# Bohr stopping: the assumption of a sharp impact parameter

## What I am testing

A point ion of charge $ze$ moves at speed $v$ past electrons of mass $m$, each bound harmonically with angular frequency $\omega$. I use Gaussian notation, so $e^2$ stands for $q_e^2/(4\pi\varepsilon_0)$ in SI. $S$ is the stopping cross section per electron: the energy loss per path length is $S$ times the number of electrons per volume. Bohr's result is

$$S_B=\frac{4\pi z^2e^4}{mv^2}\,L_B,\qquad L_B=\ln\frac{C\,mv^3}{ze^2\omega},\qquad C=2e^{-\gamma},$$

where $\gamma$ is Euler's constant and $C$ is 1.123.

The assumption under test is that every collision has a sharp impact parameter $b$, which may take any value down to zero. Quantum mechanics replaces the continuous angular momentum $mvb$ by partial waves. I want the first term that this replacement adds to $L_B$.

The other premises stay in place: nonrelativistic speed, an ion much heavier than an electron, a point charge, a straight ion path, and electrons at rest before a close collision. Two lengths set the scene:

$$a=\frac{ze^2}{mv^2},\qquad \frac1k=\frac{\hbar}{mv}.$$

Their ratio is the Coulomb parameter

$$\eta=ka=\frac{ze^2}{\hbar v}.$$

I join close and distant collisions at a radius $b_1$ with $a\ll b_1\ll v/\omega$ and $kb_1\gg1$. The formulas below are the leading ones in this window.

## Distant collisions: $\hbar$ drops out

For $b>b_1$ I take the ion's field as uniform across the oscillator. The force components across and along the path are

$$F_\perp=\frac{ze^2\,b}{(b^2+v^2t^2)^{3/2}},\qquad F_\parallel=\frac{ze^2\,vt}{(b^2+v^2t^2)^{3/2}}.$$

I first check whether quantum mechanics changes the energy this force delivers. For one component, the Hamiltonian is $\hbar\omega(\hat a^\dagger \hat a+\tfrac12)-F(t)\hat x$. The lowering operator then obeys

$$\frac{d\hat a}{dt}=-i\omega \hat a+\frac{iF(t)}{\sqrt{2m\hbar\omega}}.$$

After the passage, $\hat a$ has its free value plus a number, apart from a common phase. The modulus of that number is $|\tilde F|/\sqrt{2m\hbar\omega}$, with $\tilde F=\int F e^{i\omega t}dt$. In the ground state $\langle \hat a\rangle=0$, so no cross term survives, and the mean energy gain is

$$\hbar\omega\,\frac{|\tilde F|^2}{2m\hbar\omega}=\frac{|\tilde F|^2}{2m}.$$

Planck's constant has cancelled. This is also the energy that a classical oscillator gains from rest.

With $x=\omega b/v$, the Fourier integrals give

$$|\tilde F_\perp|=\frac{2ze^2}{bv}\,xK_1(x),\qquad |\tilde F_\parallel|=\frac{2ze^2}{bv}\,xK_0(x).$$

Adding the two energies gives

$$\Delta E(b)=\frac{2z^2e^4}{mv^2b^2}\,x^2\left[K_0(x)^2+K_1(x)^2\right].$$

I integrate this over the area $2\pi b\,db$ outside $b_1$. Since $\frac{d}{dx}(xK_0K_1)=-x(K_0^2+K_1^2)$, the distant part of the logarithm is

$$L_{\rm dist}=x_1K_0(x_1)K_1(x_1)\;\longrightarrow\;\ln\frac{C\,v}{\omega b_1},\qquad x_1=\frac{\omega b_1}{v}\to0.$$

So the assumption does no work in the energy transfer at $b>b_1$. What remains is the close part.

## Close collisions: where the assumption enters

For $b<b_1$ the collision time is short compared with $1/\omega$, so I treat the electron as free. In the ion's frame it arrives with speed $v$ and is deflected by an angle $\theta$ with $\tan(\theta/2)=a/b$. Back in the laboratory frame it has gained

$$T=mv^2(1-\cos\theta)=\frac{2mv^2a^2}{a^2+b^2}.$$

The classical step comes next: I assign one angle to each $b$ and integrate over a continuum of $b$,

$$S_{\rm close}=\int_0^{b_1}T\,2\pi b\,db=4\pi mv^2a^2\int_0^{b_1}\frac{b\,db}{a^2+b^2}.$$

The prefactor equals $4\pi z^2e^4/(mv^2)$. In terms of $u=kb$, the angular momentum in units of $\hbar$, the close part of the logarithm is

$$L_{\rm close}=\int_0^{kb_1}f(u)\,du=\frac12\ln\left(1+\frac{b_1^2}{a^2}\right)\to\ln\frac{b_1}{a},\qquad f(u)=\frac{u}{u^2+\eta^2}.$$

Adding $L_{\rm dist}$ removes $b_1$ and leaves $\ln[Cv/(\omega a)]$, which is $L_B$. The integral over $u$ is the place where a sharp, continuous impact parameter was used.

## Dropping it: partial waves

In the ion's frame the electron is now a plane wave of wave number $k$. The close stopping cross section is $mv^2$ times the transport cross section $\sigma_{\rm tr}=\int(1-\cos\theta)|f_{\rm sc}|^2d\Omega$, where

$$f_{\rm sc}(\theta)=\frac1k\sum_{l\ge0}(2l+1)e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta).$$

The recurrence $(2l+1)\cos\theta\,P_l=(l+1)P_{l+1}+lP_{l-1}$ couples neighbouring waves. For a potential of finite range it gives

$$\sigma_{\rm tr}=\frac{4\pi}{k^2}\sum_{l\ge0}(l+1)\left[\sin^2\delta_l+\sin^2\delta_{l+1}-2\sin\delta_l\sin\delta_{l+1}\cos(\delta_l-\delta_{l+1})\right].$$

The bracket equals $\sin^2(\delta_{l+1}-\delta_l)$.

To use this for a Coulomb field, I cut the field at a radius far beyond $b_1$. For the waves that belong to close collisions, the distant cut adds a common constant to all phases, and the constant leaves their differences unchanged. The Coulomb phases are $\arg\Gamma(l+1\mp i\eta)$, with the upper sign for attraction. From $\Gamma(s+1)=s\,\Gamma(s)$,

$$|\delta_{l+1}-\delta_l|=\arctan\frac{\eta}{l+1},\qquad \sin^2(\delta_{l+1}-\delta_l)=\frac{\eta^2}{(l+1)^2+\eta^2}.$$

The sign of the charge has dropped out. With $n=l+1$ and $\eta/k=a$, the close part becomes

$$S_{\rm close}=4\pi mv^2a^2\sum_{n=1}^{N}\frac{n}{n^2+\eta^2}=\frac{4\pi z^2e^4}{mv^2}\sum_{n=1}^{N}f(n).$$

The function $f$ is the classical one. Quantum mechanics has turned the integral over $u$ into a sum over whole numbers, and nothing else in the close part has changed.

I place the joint halfway between two terms, $kb_1=N+\tfrac12$. This identifies high partial waves with impact parameters. A shift of the joint by a fixed number of waves changes the integral by an amount of order $1/N$, which vanishes as $N\to\infty$. A gradual joint is an average over sharp ones at large $N$, so it leads to the same limit.

The change in the logarithm is therefore

$$\Delta L=\lim_{N\to\infty}\left[\sum_{n=1}^{N}f(n)-\int_0^{N+1/2}f(u)\,du\right].$$

## The first correction

I apply the Euler–Maclaurin formula to the smooth function $f$. Its terms at the upper end vanish in the limit. At the lower end $f(0)=0$, and

$$f(u)=\frac{u}{\eta^2}-\frac{u^3}{\eta^4}+\dots,\qquad f'(0)=\frac1{\eta^2},\qquad f'''(0)=-\frac6{\eta^4}.$$

Hence, for large $\eta$,

$$\Delta L=-\frac{f'(0)}{12}+\frac{f'''(0)}{720}+\dots=-\frac1{12\eta^2}-\frac1{120\eta^4}+O(\eta^{-6}).$$

The first correction to Bohr's logarithm is $-1/(12\eta^2)$. It lowers the stopping.

The sign can be read from the curvature,

$$f''(u)=\frac{2u(u^2-3\eta^2)}{(u^2+\eta^2)^3}.$$

The function is concave below $u=\sqrt3\,\eta$ and convex above. A trapezoidal sum with unit steps, whose end terms have half weight, falls below the integral where $f$ is concave and exceeds it where $f$ is convex. The sum here is trapezoidal in the limit, since $f(0)=0$ and $f(N)\to0$. The net curvature is $\int_0^\infty f''du=-1/\eta^2$, so the concave part wins. One twelfth of this net curvature is the correction.

Now I multiply by the prefactor:

$$\Delta S=-\frac{4\pi z^2e^4}{mv^2}\,\frac{\hbar^2v^2}{12z^2e^4}=-\frac{\pi\hbar^2}{3m}.$$

Charge, speed and oscillator frequency have all cancelled. To first order, each electron's stopping cross section is reduced by the same amount, 7.98 × 10⁻¹⁶ eV cm². The corrected formula is

$$S=\frac{4\pi z^2e^4}{mv^2}\ln\frac{C\,mv^3}{ze^2\omega}-\frac{\pi\hbar^2}{3m}.$$

## The whole series as a check

The sum also has a closed form. Since $f(n)=\mathrm{Re}\,[1/(n+i\eta)]$,

$$\sum_{n=1}^{N}f(n)=\mathrm{Re}\left[\psi(N+1+i\eta)-\psi(1+i\eta)\right],$$

where $\psi$ is the digamma function. For large $N$ the first term tends to $\ln N$, while the integral tends to $\ln(N/\eta)$. This leaves

$$\Delta L=\ln\eta-\mathrm{Re}\,\psi(1+i\eta).$$

Within the stated premises this holds for any $\eta>0$, so I can use it to judge the first term at a finite $\eta$.

It also has a second limit. For $\eta\to0$, $\psi(1)=-\gamma$ gives $\Delta L\to\ln\eta+\gamma$, and then

$$L_B+\Delta L\to\ln\frac{2mv^2}{\hbar\omega}.$$

This is Bethe's logarithm for an oscillator of excitation energy $\hbar\omega$. The charge has disappeared from the logarithm, as first-order perturbation theory requires.

The full reduction of the stopping cross section settles on the constant first-order value at large $\eta$, overshoots it slightly around $\eta=1$, and falls towards zero at small $\eta$, where the first correction alone would take away too much. The plot shows the reduction per electron, $-\Delta S$, in units of $\pi\hbar^2/(3m)$, which is the closed form of $\Delta L$ divided by its first term $-1/(12\eta^2)$. This ratio depends on $\eta$ alone, so no other parameter has to be held fixed.

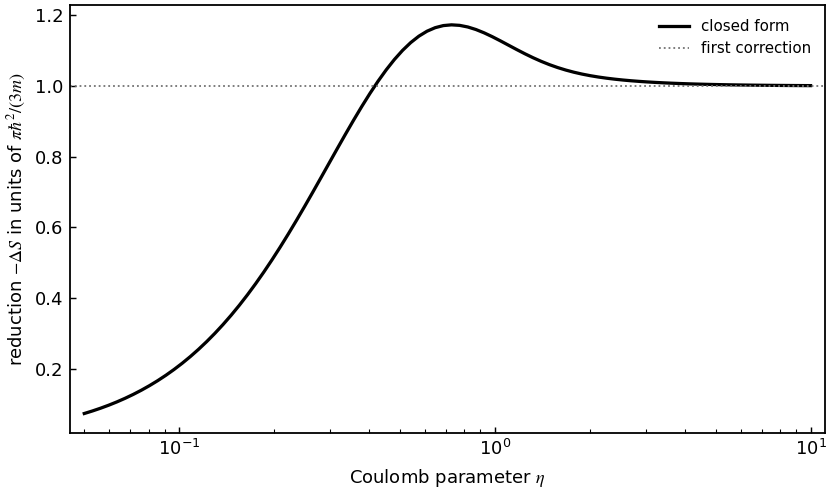

## Size for O ions in a model of N₂ gas

The ion energy is 0.5 MeV/u, and I read u as one atomic mass unit. With $v=\sqrt{2E_u/m_u}$, the speed is 9.82 × 10⁶ m/s, or 0.0328 of the speed of light.

For the gas I use a model: each N₂ molecule is a set of 14 independent electrons, all with an assumed oscillator energy $\hbar\omega$ of 80 eV. The oxygen ion is a point with an assumed charge number $z$ of 6, fixed along the path. The results are those of this model.

The scales are:

- Coulomb length $a$: 15.7 pm
- reduced wavelength $1/k$: 11.8 pm
- Coulomb parameter $\eta$: 1.34
- Bohr's logarithm $L_B$: 1.75

The first correction to the logarithm is −0.0467, which is −2.7 percent of $L_B$. The closed form gives −0.0503, or −2.9 percent. The first term therefore differs from the whole quantum change by less than a tenth of that change, even though $\eta$ is not far above one.

The assumed charge matters, so I repeat the calculation for two other assumed values. The last one is the bare oxygen nucleus.

| $z$ | $\eta$ | $L_B$ | $-1/(12\eta^2)$ | closed form $\Delta L$ | first term over $L_B$, percent |
|---|---|---|---|---|---|
| 4 | 0.891 | 2.16 | −0.105 | −0.121 | −4.9 |
| 6 | 1.34 | 1.75 | −0.0467 | −0.0503 | −2.7 |
| 8 | 1.78 | 1.46 | −0.0262 | −0.0273 | −1.8 |

The relative correction shrinks down the table. The first-order loss $\pi\hbar^2/(3m)$ stays fixed, while the Bohr stopping it is compared with grows with $z$.

To turn this into an energy, I send the ion with charge number 6 through a gas column of 1 × 10¹⁷ molecules per cm² and hold $v$ fixed. Bohr's formula gives a loss of 41.9 keV. The first correction lowers it by 1.12 keV, and the closed form lowers it by 1.20 keV.

One condition bears on the percentages. The joint needs $a\ll v/\omega$, and here the ratio $a\omega/v$ is 0.195. This is finite, while the logarithms were derived for a ratio tending to zero. The percentages therefore compare two leading formulas at the same inputs. They are not an error estimate for the total stopping. The value of $-1/(12\eta^2)$ itself contains no $\omega$, so the assumed oscillator energy does not affect it.

## Where the expansion in $1/\eta$ stops helping

At fixed $z$ the first term $-1/(12\eta^2)$ grows in size in proportion to $v^2$, that is, to the energy per mass unit. The Coulomb parameter reaches one at $v=ze^2/\hbar$. For the assumed charge number 6 this is 0.893 MeV/u.

There the first term is $-1/12$, or −0.0833, while the closed form gives −0.0947. Above that energy I use $\ln\eta-\mathrm{Re}\,\psi(1+i\eta)$ in place of its first term. At the energy of this exercise, dropping the sharp impact parameter lowers the model's Bohr logarithm by 2.9 percent, and the term $-\pi\hbar^2/(3m)$ per electron accounts for more than nine tenths of that change.